# The Debye–Waller term beyond rigid ions

**Lecturer:** When the atoms of a molecule or crystal move, an electronic level shifts at second order in their displacements. Two terms make up the shift. The Fan term uses the first derivative of the potential twice, and the Debye–Waller term uses the second derivative once. The rigid-ion approximation trades that second derivative for first derivatives. We want the error of this trade.

**Student:** Then fix the notation first, or we will argue about factors of two.

**Lecturer:** Atom $l$ sits at $\mathbf R_l$ and is displaced by $\mathbf u_l$. One electron obeys $h=p^2/2m+V(\mathbf r;\{\mathbf R\})$, where $V$ may be a self-consistent potential for clamped atoms. I write $V_{l\alpha}=\partial V/\partial R_{l\alpha}$ and $V_{l\alpha,l'\beta}$ for the second derivative, both taken at the reference positions. Repeated Cartesian indices are summed, and sums over atoms are written out. For a non-degenerate level $n$, define

$$D_{l\alpha,l'\beta}=\langle n|V_{l\alpha,l'\beta}|n\rangle,$$

$$F_{l\alpha,l'\beta}=2\,\mathrm{Re}\sum_{m\neq n}\frac{\langle n|V_{l\alpha}|m\rangle\langle m|V_{l'\beta}|n\rangle}{E_n-E_m}.$$

The sum over $m$ includes an integral over any continuum. With $\langle\cdot\rangle_T$ for the thermal average at equal times, the full Debye–Waller term is

$$E_{\rm DW}=\frac12\sum_{l,l'}D_{l\alpha,l'\beta}\,\langle u_{l\alpha}u_{l'\beta}\rangle_T .$$

**Student:** And the rigid-ion version?

**Lecturer:** It drops the entries with $l\neq l'$ and builds the on-site entry from first derivatives:

$$D^{\rm R}_{l\alpha,l\beta}=-\sum_{l'}F_{l\alpha,l'\beta},\qquad E^{\rm R}_{\rm DW}=\frac12\sum_l D^{\rm R}_{l\alpha,l\beta}\,\langle u_{l\alpha}u_{l\beta}\rangle_T .$$

The Fan term is the same in both treatments, so it cancels from the comparison. The claim is

$$\Delta\equiv E_{\rm DW}-E^{\rm R}_{\rm DW}=-\frac12\sum_{l\neq l'}D_{l\alpha,l'\beta}\,\langle u_{l\alpha}(u_l-u_{l'})_\beta\rangle_T. \tag{1}$$

If, for each pair, $D_{l\alpha,l'\beta}$ or $\langle u_{l\alpha}u_{l'\beta}\rangle_T$ is symmetric under exchange of $\alpha$ and $\beta$, this becomes

$$\Delta=-\frac14\sum_{l\neq l'}D_{l\alpha,l'\beta}\,\langle (u_l-u_{l'})_\alpha(u_l-u_{l'})_\beta\rangle_T. \tag{2}$$

## First derivation: the level does not feel a translation

**Student:** Where does that strange on-site entry come from? A sum of Fan-type terms has no obvious business inside a Debye–Waller term.

**Lecturer:** It comes from a sum rule for the level itself. Expand the Hamiltonian to second order in the displacements:

$$h(\mathbf u)=h+\sum_l u_{l\alpha}V_{l\alpha}+\frac12\sum_{l,l'}u_{l\alpha}u_{l'\beta}V_{l\alpha,l'\beta}.$$

The quadratic piece enters at first order of perturbation theory, and the linear piece enters at second order. Together they give the quadratic part of the level,

$$E_n^{(2)}(\mathbf u)=\frac12\sum_{l,l'}K_{l\alpha,l'\beta}\,u_{l\alpha}u_{l'\beta},\qquad K=D+F.$$

Now add one vector $\mathbf c$ to every displacement. The potential moves along rigidly, $V(\mathbf r;\{\mathbf R+\mathbf c\})=V(\mathbf r-\mathbf c;\{\mathbf R\})$. A shift of the electron coordinate turns the new Hamiltonian into the old one, so $E_n(\mathbf u+\mathbf c)=E_n(\mathbf u)$. Differentiate once in $u_{l\alpha}$ and once in $c_\beta$, then set both to zero:

$$\sum_{l'}K_{l\alpha,l'\beta}=0\quad\text{for each } l,\alpha,\beta. \tag{3}$$

**Student:** That constrains the sum $D+F$. It does not tell me $D$ on its own.

**Lecturer:** Correct, and here the rigid-ion assumption enters. Suppose $V=\sum_l v_l(\mathbf r-\mathbf R_l)$. Each term depends on one atomic position, so $V_{l\alpha,l'\beta}=0$ for $l\neq l'$. Then a single unknown entry of $D$ is left in each row, and (3) gives $D_{l\alpha,l\beta}=-\sum_{l'}F_{l\alpha,l'\beta}$. That is the definition of $D^{\rm R}$.

**Student:** So for a potential that is not such a sum, the correction is the off-site part of $D$ that was thrown away.

**Lecturer:** That is one part of it. The on-site entry is also wrong, because it was fixed by a sum rule in which the off-site entries were missing. Let $K^{\rm R}=F+D^{\rm R}$. By construction its rows sum to zero, just as those of $K$ do. The difference

$$K-K^{\rm R}=D-D^{\rm R}\equiv A$$

therefore has zero row sums too. Its off-site entries are those of $D$, since $D^{\rm R}$ has none. Its on-site entries follow:

$$A_{l\alpha,l\beta}=-\sum_{l'\neq l}D_{l\alpha,l'\beta}.$$

Insert both kinds of entry into $\Delta=\frac12\sum_{l,l'}A_{l\alpha,l'\beta}\langle u_{l\alpha}u_{l'\beta}\rangle_T$:

$$\Delta=\frac12\sum_{l\neq l'}D_{l\alpha,l'\beta}\,\langle u_{l\alpha}u_{l'\beta}-u_{l\alpha}u_{l\beta}\rangle_T .$$

This is (1).

**Student:** Now the step to (2). You want a square of relative displacements, but (1) has one absolute displacement in it.

**Lecturer:** Average the summand with its copy in which $l,\alpha$ and $l',\beta$ have traded places. Second derivatives commute, so $D_{l\alpha,l'\beta}=D_{l'\beta,l\alpha}$, and

$$\Delta=-\frac14\sum_{l\neq l'}D_{l\alpha,l'\beta}\,\langle u_{l\alpha}u_{l\beta}+u_{l'\alpha}u_{l'\beta}-2u_{l\alpha}u_{l'\beta}\rangle_T .$$

The square in (2) has $-u_{l\alpha}u_{l'\beta}-u_{l'\alpha}u_{l\beta}$ where this line has $-2u_{l\alpha}u_{l'\beta}$. So (1) equals the right side of (2) plus

$$\frac14\sum_{l\neq l'}D_{l\alpha,l'\beta}\,\langle u_{l\alpha}u_{l'\beta}-u_{l'\alpha}u_{l\beta}\rangle_T .$$

The bracket is antisymmetric in $\alpha$ and $\beta$. It vanishes if the pair correlation is symmetric, and its contraction with $D$ vanishes if $D$ is symmetric. Those are the two alternatives stated with (2). For motion along a single direction $\mathbf e$ the pair correlation is proportional to $e_\alpha e_\beta$. It is therefore symmetric, and (2) holds.

## Second derivation: the electron's own gradient

**Student:** I would like to see it without a Hessian of the level. Two proofs that begin with the same expansion of $E_n(\mathbf u)$ would be one proof.

**Lecturer:** Then we evaluate $D^{\rm R}$ directly from its definition and never displace the atoms in $E_n$. Take $V$ to be a real multiplicative potential and $\psi_n$ a real bound state. Write $\partial_\beta$ for the derivative with respect to the electron coordinate $r_\beta$. The translation property of $V$, differentiated in $c_\beta$ at $\mathbf c=0$, reads

$$\sum_{l'}V_{l'\beta}=-\partial_\beta V \tag{4}$$

at each point $\mathbf r$. The kinetic energy commutes with $\partial_\beta$, so $[\partial_\beta,h]=\partial_\beta V$. Matrix elements of this commutator between eigenstates are

$$\langle m|\partial_\beta V|n\rangle=(E_n-E_m)\langle m|\partial_\beta|n\rangle .$$

**Student:** And the factor $E_n-E_m$ is what sits under the Fan sum.

**Lecturer:** Yes, so the denominators cancel. Sum $F$ over $l'$ and use (4):

$$\sum_{l'}F_{l\alpha,l'\beta}=-2\,\mathrm{Re}\sum_{m\neq n}\langle n|V_{l\alpha}|m\rangle\langle m|\partial_\beta|n\rangle .$$

The missing term $m=n$ contains $\int\psi_n\partial_\beta\psi_n\,d^3r=\frac12\int\partial_\beta(\psi_n^2)\,d^3r$. For a bound state this is zero, so we may add the term. Completeness then removes the sum over states:

$$\sum_{l'}F_{l\alpha,l'\beta}=-2\int\psi_nV_{l\alpha}\,\partial_\beta\psi_n\,d^3r=-\int V_{l\alpha}\,\partial_\beta(\psi_n^2)\,d^3r .$$

One integration by parts gives

$$\sum_{l'}F_{l\alpha,l'\beta}=\langle n|\partial_\beta V_{l\alpha}|n\rangle,\qquad D^{\rm R}_{l\alpha,l\beta}=-\langle n|\partial_\beta V_{l\alpha}|n\rangle. \tag{5}$$

**Student:** So the rigid-ion entry differentiates with respect to the electron where the full entry differentiates with respect to the atom?

**Lecturer:** That is its content. For a rigid atomic potential $v_l(\mathbf r-\mathbf R_l)$ the two derivatives differ by a sign, and (5) returns the on-site entry of $D$. For a general $V$, differentiate (4) with respect to $R_{l\alpha}$:

$$-\partial_\beta V_{l\alpha}=\sum_{l'}V_{l\alpha,l'\beta}.$$

Its expectation value, combined with (5), is

$$D^{\rm R}_{l\alpha,l\beta}=\sum_{l'}D_{l\alpha,l'\beta}.$$

The rigid-ion recipe thus takes the entire row of $D$ and piles it onto the site $l$. It treats the neighbours' entries as if each neighbour moved with atom $l$. Subtract the two Debye–Waller terms:

$$\Delta=\frac12\sum_{l,l'}D_{l\alpha,l'\beta}\,\langle u_{l\alpha}(u_{l'}-u_l)_\beta\rangle_T .$$

The terms with $l=l'$ vanish because the relative displacement does, and (1) remains. The index exchange that leads from (1) to (2) is the same algebra as before.

**Student:** Then I can read off the rigid limit here as well.

**Lecturer:** If $V$ is a sum of rigid atomic potentials, each off-site second derivative is zero and so is $\Delta$.

## What each route assumes

**Student:** Which premises do the routes share, and which belong to one of them?

**Lecturer:** They share these:

- The level is non-degenerate, and the atoms are clamped when $V$ is evaluated.
- $V$ has the derivatives that appear, which a smooth pseudopotential provides.
- $V$ is carried along when all atoms are translated together.
- The shift is taken to second order in the displacements, with $\langle\mathbf u_l\rangle_T=0$.

The first derivation adds second-order perturbation theory for the level, including its dependence on a common translation. It does not need $V$ to be multiplicative. A nonlocal $V$ is admitted if translating the atoms turns $h$ into a unitarily equivalent operator.

The second derivation adds a multiplicative real $V$, a real bound state whose boundary terms vanish, and a complete set of eigenstates. In return it needs no expansion of $E_n(\mathbf u)$, and it identifies the rigid-ion entry as the expectation value in (5).

## A diatomic stretch

**Student:** Give me two atoms. With unequal masses, I expect the light atom to dominate the answer.

**Lecturer:** Let the molecule stretch along its axis with the centre of mass and the axis fixed. Let $x=u_1-u_2$ be the change in $R_1-R_2$, so that

$$u_1=\frac{\mu}{m_1}x,\qquad u_2=-\frac{\mu}{m_2}x,\qquad \mu=\frac{m_1m_2}{m_1+m_2}.$$

The double sum in (2) counts the pair twice, which turns $\frac14$ into $\frac12$:

$$\Delta=-\frac12D_{12}\langle x^2\rangle_T,\qquad D_{12}=\langle n|\partial_1\partial_2V|n\rangle .$$

For a harmonic stretch of angular frequency $\omega$, half of the mean energy $\hbar\omega(n_B+\frac12)$ is potential energy $\frac12\mu\omega^2\langle x^2\rangle_T$. Hence

$$\Delta=-\frac12D_{12}\,\frac{\hbar}{\mu\omega}\left(n_B+\frac12\right),\qquad n_B=\frac{1}{e^{\hbar\omega/k_BT}-1}. \tag{6}$$

The masses enter through $\mu$ and $\omega$, and exchanging them changes nothing.

**Student:** What if I just add the missing off-site term to a rigid-ion calculation?

**Lecturer:** You would add

$$D_{12}\langle u_1u_2\rangle_T=-D_{12}\frac{\mu}{m_1+m_2}\langle x^2\rangle_T .$$

Relative to $\Delta$ this is the fraction $2m_1m_2/(m_1+m_2)^2$. Since $4m_1m_2\le(m_1+m_2)^2$, the fraction is at most one half. The rest is the on-site repair, $-\frac12D_{12}\langle u_1^2+u_2^2\rangle_T$.

## A model that can be solved both ways

**Student:** I still want a case in which the full shift is known without perturbation theory. Otherwise we might have made the same sign error twice.

**Lecturer:** Take a model Si–O diatomic. The electron moves along the axis with coordinate $z$ in

$$V=\frac{k_1}{2}(z-R_1)^2+\frac{k_2}{2}(z-R_2)^2+\frac{\kappa}{2}\left(z-\frac{R_1+R_2}{2}\right)^2 .$$

The first two terms are rigid atomic potentials. The third represents a bond charge that rides at the midpoint, so it depends on both atoms. Define

$$a_1=k_1+\frac{\kappa}{2},\qquad a_2=k_2+\frac{\kappa}{2},\qquad k=a_1+a_2=k_1+k_2+\kappa .$$

Completing the square in $z$ gives

$$V=\frac k2(z-z_0)^2+\frac C2(R_1-R_2)^2,$$

$$z_0=\frac{a_1R_1+a_2R_2}{k},\qquad C=\frac{a_1a_2}{k}-\frac{\kappa}{4}.$$

The oscillator part has a fixed stiffness $k$, so its level spacing does not change as the atoms move. Write $R_1-R_2=d+x$ with $\langle x\rangle_T=0$. Each level then shifts on average by

$$S=\frac C2\langle x^2\rangle_T .$$

This is the sum of the Fan term and the full Debye–Waller term.

**Student:** And the rigid-ion answer, from first derivatives alone?

**Lecturer:** The derivative $V_l$ is linear in $z$ with slope $-a_l$, and its constant part connects no two different states. The displacements therefore apply a perturbation $-fz$ with $f=a_1u_1+a_2u_2$. It lowers each oscillator level by $f^2/2k$, so $F_{ll'}=-a_la_{l'}/k$. The rows of $K^{\rm R}$ sum to zero, and its off-site entry is $F_{12}$. Fan plus rigid-ion Debye–Waller is then

$$S^{\rm R}=-\frac12F_{12}\langle x^2\rangle_T=\frac{a_1a_2}{2k}\langle x^2\rangle_T .$$

Subtract:

$$S-S^{\rm R}=-\frac{\kappa}{8}\langle x^2\rangle_T .$$

The formula for the stretch needs $D_{12}=\partial_1\partial_2V=\kappa/4$, and $-\frac12D_{12}\langle x^2\rangle_T$ is the same expression.

**Student:** The sign survives. Now put in numbers.

**Lecturer:** The masses are 28.086 amu for silicon and 15.999 amu for oxygen. All else is assumed for the model: a stretch quantum $\hbar\omega$ of 150 meV, and stiffnesses $k_1=$ 6, $k_2=$ 10 and $\kappa=$ 8 eV/Å². The off-site second derivative is then $D_{12}=$ 2.00 eV/Å². The shifts are:

| $T$ (K) | $n_B$ | $\sqrt{\langle x^2\rangle_T}$ (Å) | $S$ (meV) | $S^{\rm R}$ (meV) | $\Delta$ (meV) |
|---|---|---|---|---|---|
| 300 | 0.00303 | 0.0371 | 2.64 | 4.01 | −1.38 |
| 1200 | 0.306 | 0.0469 | 4.22 | 6.43 | −2.20 |

In this model the level rises, and the rigid-ion treatment makes the rise too large by 52.2% of the full value.

$\kappa$ is varied in the plot of $S$ and $S^{\rm R}$ at 300 K, with the masses, $\hbar\omega$, $k_1$ and $k_2$ held at the values above. The two shifts coincide at $\kappa=0$, where only the rigid atomic potentials remain. As $\kappa$ grows, $S$ hardly changes while $S^{\rm R}$ climbs, and the gap between them widens in proportion to $\kappa$.

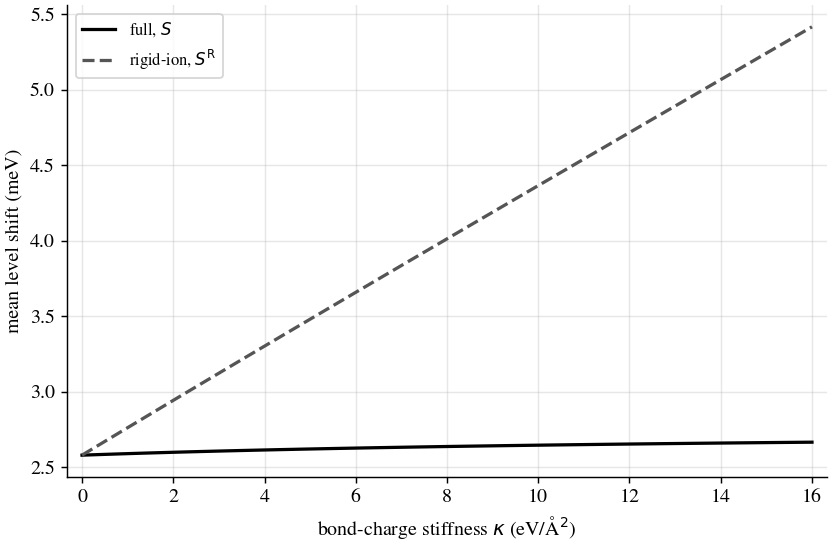

**Student:** Does that percentage improve when the molecule is hot?

**Lecturer:** No. Both $S$ and $S^{\rm R}$ are proportional to $\langle x^2\rangle_T$, so their ratio is independent of temperature, while $|\Delta|$ grows with $n_B+\frac12$.

**Student:** And my shortcut, adding just the off-site term?

**Lecturer:** With these masses it recovers 46.2% of $\Delta$. The remainder is the on-site repair that the translation sum rule demands.